# Extra oxidant uptake at a silicon edge

Oxidant diffuses through a 200 nm oxide to a long, square silicon edge. The calculation assumes steady, stress-free diffusion with a fixed oxidant concentration at the outer surface. The reaction length $l = D/k$ compares the diffusivity $D$ with the surface reaction rate constant $k$; $l = 0$ means perfectly absorbing silicon.

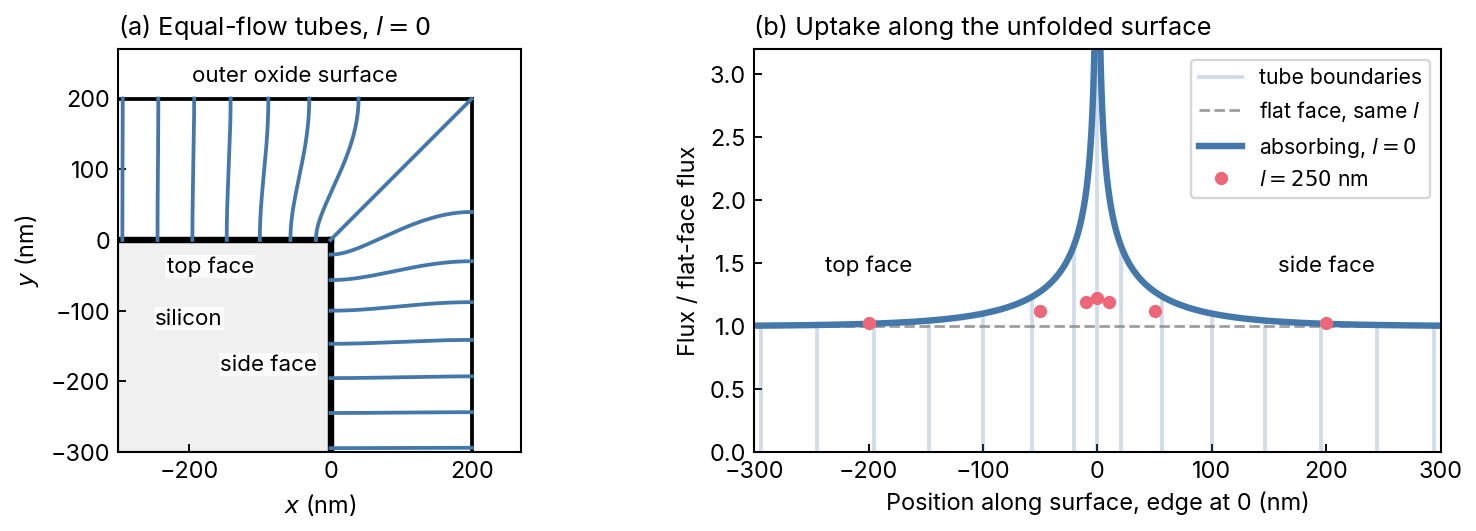

In (a), neighbouring blue lines enclose tubes carrying equal flow. Each tube delivers as much oxidant as 50 nm of flat face would absorb. The pale verticals in (b) mark where the tube boundaries meet the silicon.

**Question.** For $l = 0$, how much more oxidant do the two faces together absorb than flat faces of the same total length? Express the excess as an equivalent length of flat face, including the parts of the faces beyond the plot.

- **A.** Zero
- **B.** About 110 nm
- **C.** About 400 nm
- **D.** It has no finite value

**Answer: B.**

The excess is the area between the blue curve and the dashed line in (b), and it can be found by counting tubes. On one face, seven tubes lie between the edge and the outermost pale vertical. They deliver the uptake of $7 \times 50 = 350$ nm of flat face. Read the position of that vertical and subtract its distance from the edge: about 55 nm remains. The other face doubles this. Beyond the outermost verticals the curve is so close to 1 that the remaining excess is under 1 nm in total.

**Why the others fail**

**A** would require the gain near the edge to be repaid by a deficit farther along the faces. The blue curve never drops below the dashed line, so there is no such deficit. The fixed concentration outside lets the oxide draw in more oxidant.

**C** is the extra length of the outer surface, $2 \times 200$ nm, and would be right if oxidant entered that surface uniformly. Follow the tube beside the diagonal in (a) to its outer end. It occupies about 160 nm there, yet carries only a 50 nm share, so the mean inflow is about 0.3 of the flat-face value. The outer corner adds much length but admits little oxidant.

**D** confuses an infinite flux with an infinite uptake. Close to the edge the flux grows as $s^{-1/3}$, where $s$ is the distance from the edge, and its integral over $s$ converges. The tube nearest the edge shows this directly: it lands on about 20 nm of silicon, giving a finite mean flux of roughly $50/20 = 2.5$ times the flat value. In a simulation with absorbing silicon, the peak therefore keeps rising as the grid is refined, while the total uptake settles. A finite reaction rate removes the infinite peak itself, as the salmon points for $l = 250$ nm show.